\section*{Induction energy of a model H$_2$O--CH$_4$ pair}

\subsection*{Problem}

Two process-gas molecules, H$_2$O (A) and CH$_4$ (B), are represented by the following model. Its four molecular parameters are assumed round values, so all results belong to the model.

A is a rigid, neutral charge distribution of $C_{2v}$ symmetry, with twofold axis $z$ and mirror planes $xz$ and $yz$. For charges $q_i$ at positions $\mathbf r_i$, measured from a fixed origin on the axis, its dipole and traceless quadrupole are
\begin{equation}
\mu=\sum_i q_i z_i,\qquad
\Theta_{ab}=\frac12\sum_i q_i\left(3r_{ia}r_{ib}-r_i^2\delta_{ab}\right).
\end{equation}
The mirror planes make $\Theta_{ab}$ diagonal, so two numbers fix it: $\Theta=\Theta_{zz}$ and $\Delta=\Theta_{xx}-\Theta_{yy}$. A linear quadrupole has $\Delta=0$. With $e$ the elementary charge, assume $\mu=0.4\,e\,\text{\AA}$, $\Theta=0.1\,e\,\text{\AA}^2$ and $\Delta=1\,e\,\text{\AA}^2$. Higher moments are set to zero.

B is a point particle with a nondegenerate ground state and no permanent multipoles. It couples to the electric field through its dipole operator and has no response to field gradients. Its polarisability $\alpha=4\pi\varepsilon_0\alpha'$ is isotropic, with an assumed volume $\alpha'=2.5\,\text{\AA}^3$. B lies outside the charges of A, at distance $R=4\,\text{\AA}$ from the origin, in the direction $\mathbf n$ with polar angles $\theta,\phi$. The dipole of A points towards $\theta=0$.

\begin{enumerate}
\item[(a)] Derive the induction energy to second order in the field, for $\Delta=0$.
\item[(b)] Evaluate it at $\theta=0$, $\pi/2$ and $\pi$.
\item[(c)] Average it over all orientations of A with equal weight.
\item[(d)] Find the average when $\Delta$ is included.
\end{enumerate}

We use SI formulas with $k=1/(4\pi\varepsilon_0)$, so that $ke^2=14.40\,\text{eV}\,\text{\AA}$.

\subsection*{Solution}

\paragraph{(a) Energy at fixed orientation.}
The field $\mathbf F$ of A perturbs B by $H'=-\hat{\boldsymbol\mu}_B\cdot\mathbf F$. The first-order energy vanishes because B has no permanent dipole. For states $|j\rangle$ of B with energies $E_j$, second-order perturbation theory gives
\begin{equation}
U=-\sum_{j\ne0}\frac{|\langle j|\hat{\boldsymbol\mu}_B\cdot\mathbf F|0\rangle|^2}{E_j-E_0}
=-\frac12\sum_{a,b}\alpha_{ab}F_aF_b,
\end{equation}
where the polarisability tensor is
\begin{equation}
\alpha_{ab}=2\,\mathrm{Re}\sum_{j\ne0}
\frac{\langle0|\hat\mu_{B,a}|j\rangle\langle j|\hat\mu_{B,b}|0\rangle}{E_j-E_0}.
\end{equation}
Isotropy means $\alpha_{ab}=\alpha\delta_{ab}$, hence
\begin{equation}\label{eq:U}
U=-\frac12\alpha F^2=-\frac{\alpha'}{2k}F^2.
\end{equation}

To find the field, expand the Coulomb potential of each charge with
\begin{equation}
\frac1{|R\mathbf n-\mathbf r|}=\frac1R+\frac{\mathbf r\cdot\mathbf n}{R^2}
+\frac{3(\mathbf r\cdot\mathbf n)^2-r^2}{2R^3}+\dots
\end{equation}
On summing over the charges, the first term drops out by neutrality and the third becomes $\sum_{a,b}\Theta_{ab}n_an_b/R^3$. Inserting $\Theta_{xx}=(\Delta-\Theta)/2$ and $\Theta_{yy}=-(\Delta+\Theta)/2$ gives
\begin{equation}\label{eq:V}
V=k\left[\frac{\mu\cos\theta}{R^2}+\frac{\Theta(3\cos^2\theta-1)}{2R^3}
+\frac{\Delta\sin^2\theta\cos2\phi}{2R^3}\right].
\end{equation}
Write $c=\cos\theta$ and $s=\sin\theta$. For $\Delta=0$, the field $\mathbf F=-\nabla V$ has the components
\begin{equation}\label{eq:F}
F_R=k\left[\frac{2\mu c}{R^3}+\frac{3\Theta(3c^2-1)}{2R^4}\right],\qquad
F_\theta=k\left[\frac{\mu s}{R^3}+\frac{3\Theta sc}{R^4}\right].
\end{equation}
Squaring and adding, with $s^2=1-c^2$,
\begin{equation}
\frac{F^2}{k^2}=\frac{\mu^2(1+3c^2)}{R^6}+\frac{12\mu\Theta c^3}{R^7}
+\frac{9\Theta^2(1-2c^2+5c^4)}{4R^8}.
\end{equation}
By Eq.~\eqref{eq:U}, the energy is the sum of a dipole-induced-dipole term, a cross term and a quadrupole-induced-dipole term:
\begin{equation}\label{eq:dd}
U_{\mu\mu}=-\frac{k\alpha'\mu^2}{2R^6}\left(1+3\cos^2\theta\right),
\end{equation}
\begin{equation}\label{eq:dq}
U_{\mu\Theta}=-\frac{6k\alpha'\mu\Theta}{R^7}\cos^3\theta,
\end{equation}
\begin{equation}\label{eq:qq}
U_{\Theta\Theta}=-\frac{9k\alpha'\Theta^2}{8R^8}\left(1-2\cos^2\theta+5\cos^4\theta\right).
\end{equation}

\paragraph{(b) Numbers.}
The dipole term has the energy scale
\begin{equation}
u_6=\frac{k\alpha'\mu^2}{R^6}
=\frac{(14.40\,\text{eV}\,\text{\AA})(2.5\,\text{\AA}^3)(0.4\,\text{\AA})^2}{(4\,\text{\AA})^6}
=1.406\,\text{meV}.
\end{equation}
Each replacement of $\mu$ by $\Theta/R$ multiplies this by the pure number $\Theta/(\mu R)=0.0625$. The other two scales are therefore $u_7=k\alpha'\mu\Theta/R^7=0.0879\,\text{meV}$ and $u_8=k\alpha'\Theta^2/R^8=0.00549\,\text{meV}$. Equations~\eqref{eq:dd}--\eqref{eq:qq} give, in meV:

\begin{center}
\begin{tabular}{c|rrrr}
$\theta$ & $U_{\mu\mu}$ & $U_{\mu\Theta}$ & $U_{\Theta\Theta}$ & $U$\\
\hline
$0$ & $-2.812$ & $-0.527$ & $-0.025$ & $-3.364$\\
$\pi/2$ & $-0.703$ & $0$ & $-0.006$ & $-0.709$\\
$\pi$ & $-2.812$ & $0.527$ & $-0.025$ & $-2.310$
\end{tabular}
\end{center}

The dipole and quadrupole fields are parallel at $\theta=0$ and antiparallel at $\theta=\pi$. The cross term thus places the first position $12u_7=1.05\,\text{meV}$ below the second.

Two wells of unequal depth, with the weakest attraction between them at $\theta=\pi/2$, appear in the plot of $U$ and its three terms against $\theta$ for $\Delta=0$, $R=4\,\text{\AA}$ and the assumed $\mu$, $\Theta$ and $\alpha'$. The dominant dipole term is symmetric about $\pi/2$, and the whole asymmetry comes from the cross term, which changes sign there. The quadrupole term never exceeds $0.025\,\text{meV}$ in magnitude.

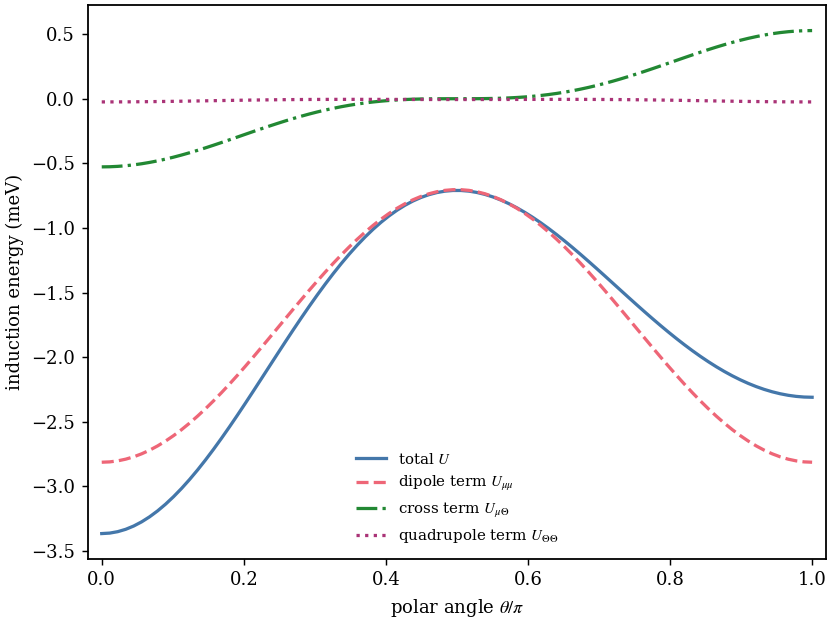

\paragraph{(c) Orientational average.}
Averaging over the orientations of A is equivalent to averaging $\mathbf n$ over the unit sphere, on which $c$ is uniformly distributed between $-1$ and $1$. Then $\langle c^2\rangle=1/3$, $\langle c^3\rangle=0$ and $\langle c^4\rangle=1/5$. The cross term averages to zero, and the brackets in Eqs.~\eqref{eq:dd} and \eqref{eq:qq} average to $2$ and $4/3$:
\begin{equation}
\langle U_{\mu\mu}\rangle=-\frac{k\alpha'\mu^2}{R^6}=-1.406\,\text{meV},
\end{equation}
\begin{equation}
\langle U_{\Theta\Theta}\rangle=-\frac{3k\alpha'\Theta^2}{2R^8}=-0.008\,\text{meV}.
\end{equation}
The first of these is the Debye induction energy.

\paragraph{(d) Nonlinear quadrupole.}
The last term of Eq.~\eqref{eq:V} adds a field with $(R,\theta,\phi)$ components
\begin{equation}
\mathbf F_\Delta=\frac{k\Delta}{R^4}
\left(\tfrac32s^2\cos2\phi,\;-sc\cos2\phi,\;s\sin2\phi\right).
\end{equation}
Its scalar product with the field of Eq.~\eqref{eq:F} is proportional to $\cos2\phi$ and averages to zero. In its square, $\cos^22\phi$ and $\sin^22\phi$ each average to $1/2$. With $\langle s^4\rangle=8/15$, $\langle s^2c^2\rangle=2/15$ and $\langle s^2\rangle=2/3$,
\begin{equation}
\langle F_\Delta^2\rangle=\frac{k^2\Delta^2}{2R^8}
\left(\frac94\cdot\frac8{15}+\frac2{15}+\frac23\right)=\frac{k^2\Delta^2}{R^8}.
\end{equation}
Equation~\eqref{eq:U} turns this into an added energy $-k\alpha'\Delta^2/(2R^8)=-0.275\,\text{meV}$. The mean induction energy of the model pair is
\begin{equation}
\langle U\rangle=-k\alpha'\left[\frac{\mu^2}{R^6}
+\frac{3}{2R^8}\left(\Theta^2+\frac{\Delta^2}{3}\right)\right]
=-1.689\,\text{meV}.
\end{equation}
The averaged formula for a linear quadrupole therefore carries over with $\Theta^2$ replaced by $\Theta^2+\Delta^2/3$. The ratio of the quadrupole part to the Debye part is $(3\Theta^2+\Delta^2)/(2\mu^2R^2)$, which falls as $R^{-2}$ and equals $0.201$ at $R=4\,\text{\AA}$.